## Why does a factor √2 appear in the indium flux from InCl₃ and In₂Cl₆?

A chlorinated surface at 600 K loses indium as InCl₃ and as In₂Cl₆. I know the monomer pressure $p_1$ and the dimerisation constant $K_d=p_2/p_1^2$. What is the maximum indium flux into vacuum, and above which $p_1$ do dimers carry most of it? Is there a minimal model that shows this exactly?

---

## Answer

Two species with two normal velocities each are enough. They give

$$J_{\rm In}=\frac{p_1+\sqrt2\,K_d\,p_1^2}{\sqrt{2\pi m k_BT}},\qquad p_1^*=\frac{1}{\sqrt2\,K_d},$$

where $m$ is the monomer mass and dimers carry most of the indium for $p_1>p_1^*$.

**Premises.** Both vapours are ideal and in equilibrium with the surface and with each other, so $K_d$ has the unit of inverse pressure. At fixed $T$, $p_1$ is set by the activity of InCl₃ in the surface layer. Emission stays the same when the vapour is pumped away, and nothing returns.

**The model.** Species $s=1,2$ has mass $m_s=sm$ and density $n_s=p_s/(k_BT)$. Half of its molecules have normal velocity $+u_s$ and half $-u_s$, with

$$u_s=\sqrt{\frac{2k_BT}{\pi m_s}}.$$

The half moving towards the surface strikes it at the rate

$$J_s=\frac{n_su_s}{2}=\frac{p_s}{\sqrt{2\pi m_sk_BT}}.$$

In equilibrium, emission balances condensation. With evaporation coefficients $\alpha_s\le1$, the emitted flux is therefore $\alpha_sJ_s$, which is largest at $\alpha_s=1$.

A dimer carries two indium atoms but has twice the mass:

$$J_{\rm In}=J_1+2J_2=\frac{p_1}{\sqrt{2\pi mk_BT}}+\frac{2K_dp_1^2}{\sqrt{2\pi(2m)k_BT}}.$$

The factor is thus $2/\sqrt2=\sqrt2$. The dimer share of the indium flux is

$$f=\frac{2J_2}{J_1+2J_2}=\frac{p_1}{p_1+p_1^*},$$

which passes one half at $p_1=p_1^*$.

**Numbers.** Take $m=$ 221.168 amu and an assumed $K_d=$ 0.1 Pa⁻¹. The crossover of this model is then at $p_1^*=$ 7.07 Pa. Fluxes are in indium atoms per cm² and second.

| $p_1$ (Pa) | $p_2$ (Pa) | via monomer | via dimer | $f$ |
|---|---|---|---|---|
| 2 | 0.400 | 1.45 × 10¹⁸ | 4.09 × 10¹⁷ | 0.220 |
| 7.07 | 5 | 5.11 × 10¹⁸ | 5.11 × 10¹⁸ | 0.500 |
| 20 | 40 | 1.45 × 10¹⁹ | 4.09 × 10¹⁹ | 0.739 |

**Comparison with the full Maxwell gas.** With a continuous velocity distribution, the striking rate per unit density is

$$\int_0^\infty v\,\sqrt{\frac{m_s}{2\pi k_BT}}\;e^{-m_sv^2/(2k_BT)}\,dv=\sqrt{\frac{k_BT}{2\pi m_s}}=\frac{u_s}{2}.$$

This equals the two-velocity rate for each mass and temperature, so the flux and the crossover agree exactly. The agreement covers particle flux but not momentum flux: the two velocities would give a wall pressure $n_sm_su_s^2=(2/\pi)\,n_sk_BT$. Hence $p_s$ above means $n_sk_BT$, the pressure of the Maxwell gas at the same density.

**Which "dominance" is meant?** Three thresholds follow from the same fluxes:

- Dimers carry most of the indium for $p_1>1/(\sqrt2K_d)$.
- They have the higher partial pressure for $p_1>1/K_d$.
- They are the majority of the emitted molecules for $p_1>\sqrt2/K_d$.

Between the first and second thresholds, dimers are the minority in the vapour yet remove most of the metal.

The monomer pressure $p_1$ is varied at 600 K with $K_d=$ 0.1 Pa⁻¹ held fixed, and the curves show the dimer share of the indium flux, of the vapour pressure and of the emitted molecules. They cross one half in this order, at 7.07, 10 and 14.1 Pa.

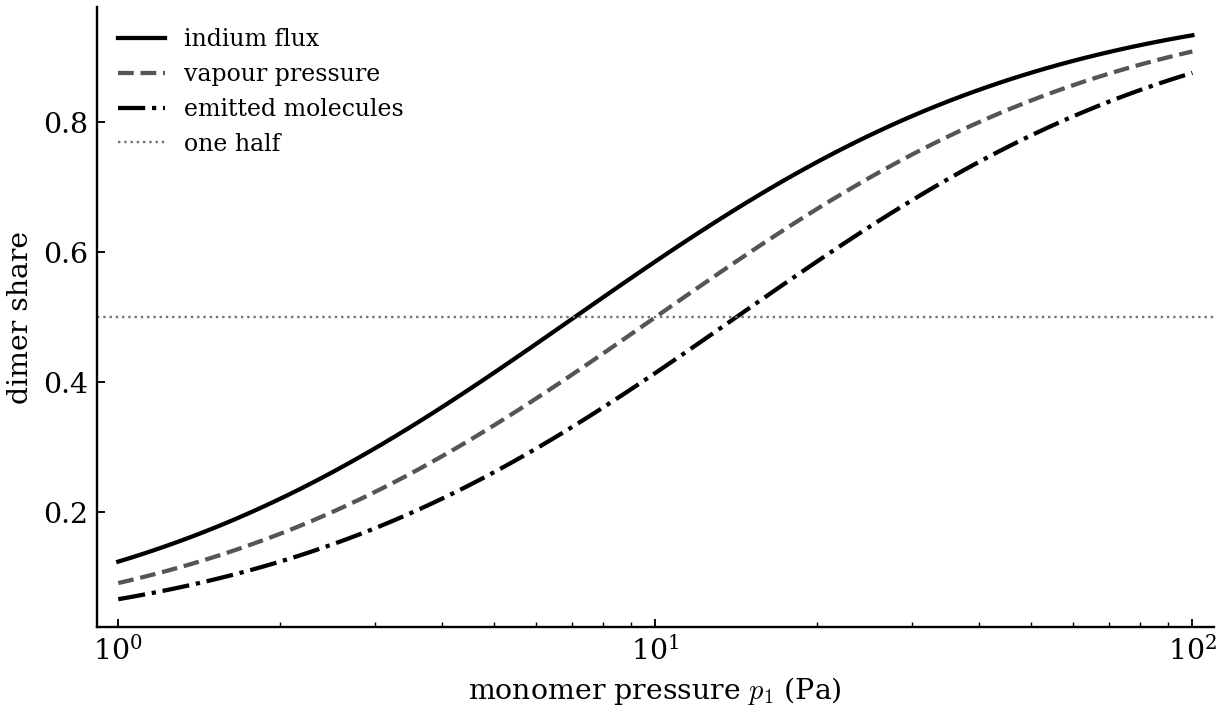

